LOGARITHMIC GROWTH OF A PHOTOPLATED FILM

Nickel is plated on p-type GaAs by the reaction Ni²⁺ + 2e⁻ → Ni. Light arrives through the electrolyte, crosses the growing nickel and enters the semiconductor, where it frees the electrons for the reaction.

Conventions
- At t = 0 the metal film is continuous and laterally uniform. h(t) is the thickness added after that, so h(0) = 0.
- v0 is the growth rate at h = 0. Attenuation in the metal present at t = 0 is contained in v0.
- b is the attenuation coefficient of light intensity in the metal; ln is the natural logarithm.
- θ = b v0 t is the dimensionless time.

Premises
(P1) Light crosses the film in a single pass. The transmission of the interfaces does not depend on h.
(P2) Light absorbed in the metal gives no current. A fixed fraction of the photons entering GaAs yields electrons that reduce Ni²⁺.
(P3) Supply of Ni²⁺ does not limit the rate, and the deposit has a constant atomic density N.
(P4) Metal is neither deposited nor dissolved without light. Problem 6 drops this premise.
(P5) Irradiance and wavelength are constant in time.

PROBLEM 1. Light behind the film

The metal has the complex refractive index n + iκ, with the time factor exp(−iωt). The vacuum wavelength is λ. Find b, and the photon flux Φ(h) that enters the semiconductor.

Solution.
A wave travelling along x in the metal has the field

E(x) = E(0) exp[2πi(n + iκ)x/λ].

The real part n changes the phase. The part with κ changes the magnitude:

|E(x)|² = |E(0)|² exp(−4πκx/λ).

Intensity in a uniform medium is proportional to |E|², hence

b = 4πκ/λ.

By P1 the added thickness h contributes one factor exp(−bh), and all other factors stay fixed:

Φ(h) = Φ(0) exp(−bh).

PROBLEM 2. From photons to growth rate

The irradiance incident on the specimen is J. At h = 0, each incident photon yields on average η electrons that reduce Ni²⁺. Each atom takes z = 2 electrons. Find v0 and the rate law for h.

Solution.
One photon carries the energy hₚc/λ, where hₚ is Planck's constant. The incident photon flux is therefore

Φi = Jλ/(hₚc).

At h = 0 the electron flux used for plating is ηΦi, and the atom flux is ηΦi/z. A layer of thickness dh holds N dh atoms per area. Equating atoms supplied and atoms stored gives

v0 = ηΦi/(zN) = ηJλ/(zN hₚc).

At thickness h, the flux entering the semiconductor is smaller by exp(−bh), from Problem 1. By P2 the electron flux falls by the same factor. Thus

dh/dt = v0 exp(−bh).

PROBLEM 3. The growth law

Solve the rate law with h(0) = 0. Check the start of the growth.

Solution.
The right side is positive, so the variables can be separated:

∫₀ʰ exp(bx) dx = v0 t
[exp(bh) − 1]/b = v0 t.

Solving for h:

h(t) = (1/b) ln(1 + b v0 t) = (1/b) ln(1 + θ).

Expansion at small t gives

h = v0 t − b v0² t²/2 + …

The first term is growth at the initial rate v0. The second is negative, because the film shades its own source of electrons.

PROBLEM 4. Does the film stop?

Find the rate as a function of time, the time to reach a thickness H, and the gain in thickness when the plating time is made ten times longer.

Solution.
Differentiating h(t):

dh/dt = v0/(1 + b v0 t).

This is positive at every finite time. The time to reach H is

t(H) = [exp(bH) − 1]/(b v0),

which is finite for every finite H. The film neither stops nor has a greatest thickness. "Self-limiting" here means that the rate tends to zero.

The cost of thickness follows from the time needed to grow from H to H + d:

t(H + d) − t(H) = exp(bH)[exp(bd) − 1]/(b v0).

Each further layer of thickness d takes exp(bd) times as long as the layer before it. With d = (ln 2)/b, each layer takes twice as long as the last.

For a tenfold time:

h(10t) − h(t) = (1/b) ln[(1 + 10θ)/(1 + θ)].

The fraction equals 10 − 9/(1 + θ). It rises with θ and stays below 10. The gain per decade of time therefore rises towards (ln 10)/b and does not exceed it.

PROBLEM 5. Brighter light or a thicker start

Two separate specimens with equal b are plated for the same time.
(a) Both start at h = 0, but the second receives r times the irradiance, with r > 1.
(b) Both receive the same irradiance, but the second starts with an extra thickness d.
Find the difference in thickness at late times.

Solution.
(a) By Problem 2, v0 is proportional to irradiance. The second specimen has r v0 in place of v0, so

Δh = (1/b) ln[(1 + rθ)/(1 + θ)].

The fraction is r − (r − 1)/(1 + θ). It rises from 1 towards r, hence

Δh → (ln r)/b.

A factor in irradiance becomes a bounded additive step in thickness.

(b) The integral of Problem 3 now starts at d:

exp(bh) − exp(bd) = b v0 t
h = (1/b) ln[exp(bd) + θ].

The difference from the first specimen is

Δh = (1/b) ln{1 + [exp(bd) − 1]/(1 + θ)}.

It starts at d and falls to zero. The thicker film lets less light through, so the thinner film catches up in the limit of long time.

PROBLEM 6. A rate that needs no light

Drop P4 and add a constant rate w, positive for dark deposition and negative for dissolution:

dh/dt = v0 exp(−bh) + w, with v0 + w > 0.

Find h(t) and its behaviour at late times.

Solution.
Set u = exp(bh). Then du/dt = b u dh/dt, and the equation becomes linear:

du/dt = b v0 + b w u, u(0) = 1.

For w ≠ 0 its solution is

u(t) = (1 + v0/w) exp(bwt) − v0/w
h(t) = (1/b) ln u(t).

Three cases follow.

w → 0 at fixed t: u → 1 + b v0 t. The logarithmic law returns.

w > 0: u exp(−bwt) → 1 + v0/w, so

h − wt → (1/b) ln(1 + v0/w).

The late growth is linear in time, at the dark rate w.

w = −s with 0 < s < v0: the exponential dies out and u rises to v0/s. The thickness approaches the finite value

h* = (1/b) ln(v0/s).

At h* the light-driven deposition equals the dissolution. Unbounded logarithmic growth thus belongs to w = 0. A constant dissolution rate gives the film a true ceiling.

PROBLEM 7. Nickel on p-GaAs under red light

A specimen at 300 K is lit at λ = 633 nm with J = 100 W/m². The model film has an assumed extinction coefficient κ = 4 and an assumed atomic density N = 9 × 10²² cm⁻³. The assumed yield is η = 0.5.
(a) Is the photon energy above the band gap of GaAs?
(b) Find b, v0 and the starting current density.
(c) Find the thickness after 60 s, 600 s and 6000 s.
(d) How long do 100 nm and 200 nm take?
(e) What does twice the irradiance add after 6000 s?
(f) What changes with an assumed dissolution rate s = 0.001 nm/s?

Solution.
(a) The photon energy is hₚc/λ = 1.96 eV. The gap of GaAs at 300 K is 1.42 eV (compiled value, Wing 2021). The photon energy is larger, so a photon can lift an electron across the gap.

(b) Problem 1 gives

b = 4πκ/λ = 0.0794 nm⁻¹, or 1/b = 12.6 nm.

The incident photon flux is Φi = 3.19 × 10¹⁶ cm⁻² s⁻¹. With z = 2, Problem 2 gives

v0 = ηΦi/(zN) = 0.885 nm/s.

With e the elementary charge, the starting current density has the magnitude

eηΦi = 25.5 A/m².

The time scale of the slowdown is 1/(b v0) = 14.2 s. At that time θ = 1, and the rate has fallen to v0/2.

(c) From h = (1/b) ln(1 + b v0 t) and dh/dt = v0/(1 + b v0 t):

t = 60 s: h = 20.8 nm, rate 0.170 nm/s
t = 600 s: h = 47.4 nm, rate 0.0205 nm/s
t = 6000 s: h = 76.1 nm, rate 0.00209 nm/s

The two tenfold steps in time add 26.6 nm and 28.7 nm. Both lie below the bound (ln 10)/b = 29.0 nm from Problem 4, and the second is the larger. Growth at the constant rate v0 would have given 5310 nm after 6000 s.

(d) From t(H) = [exp(bH) − 1]/(b v0):

H = 100 nm: t = 4.00 × 10⁴ s
H = 200 nm: t = 1.12 × 10⁸ s

The second half of the thicker film takes exp(bH) = 2810 times as long as the first half, with H = 100 nm.

(e) Problem 5 with r = 2 gives Δh = 8.71 nm. The bound (ln 2)/b is 8.73 nm. Twice the light adds less than this thickness at any plating time.

(f) Problem 6 gives the ceiling

h* = (1/b) ln(v0/s) = 85.5 nm.

After 6000 s the film with dissolution has h = 73.3 nm, against 76.1 nm without it. The film without dissolution passes h* at t = 1.26 × 10⁴ s and keeps growing. The film with dissolution stays below h*.

Part (f) sets growth without dissolution against growth with s = 0.001 nm/s, and the figure plots both thicknesses against time on a logarithmic axis. Both curves have λ = 633 nm, J = 100 W/m², κ = 4, N = 9 × 10²² cm⁻³ and η = 0.5. They nearly coincide at first; later the curve without dissolution rises along a straight line, while the other levels off at h*.

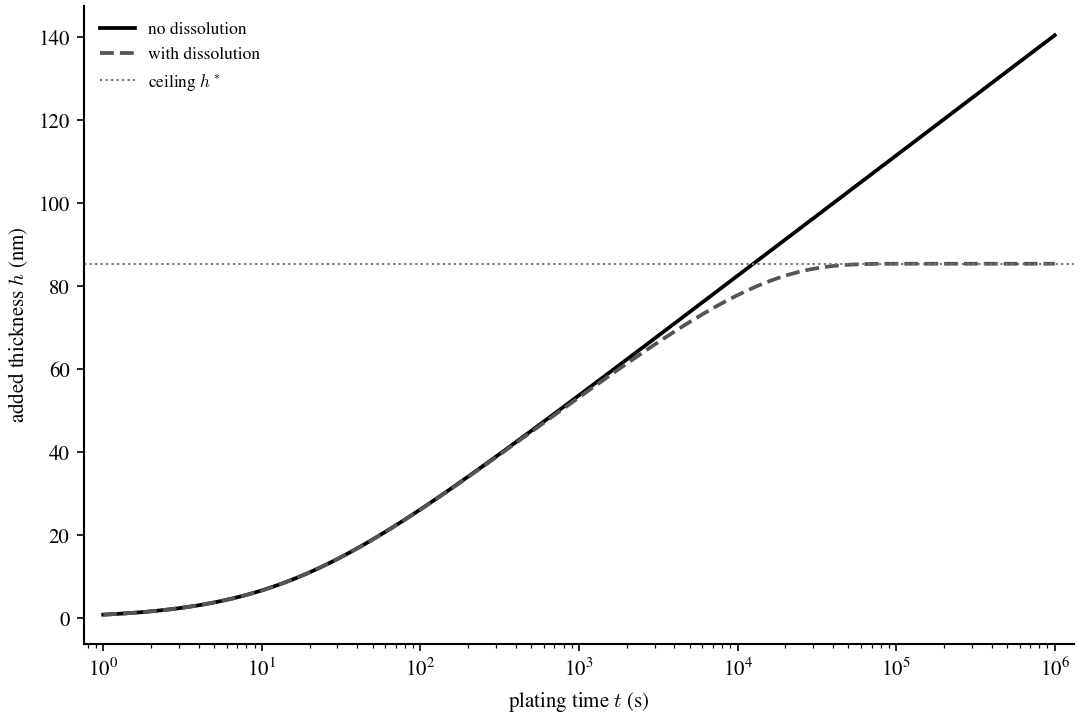

These thicknesses and times are those of the model film with its assumed κ, N, η and s. Under P1–P5 its growth law is

h(t) = (1/b) ln(1 + b v0 t),

a thickness without upper bound, gained at a rate that tends to zero.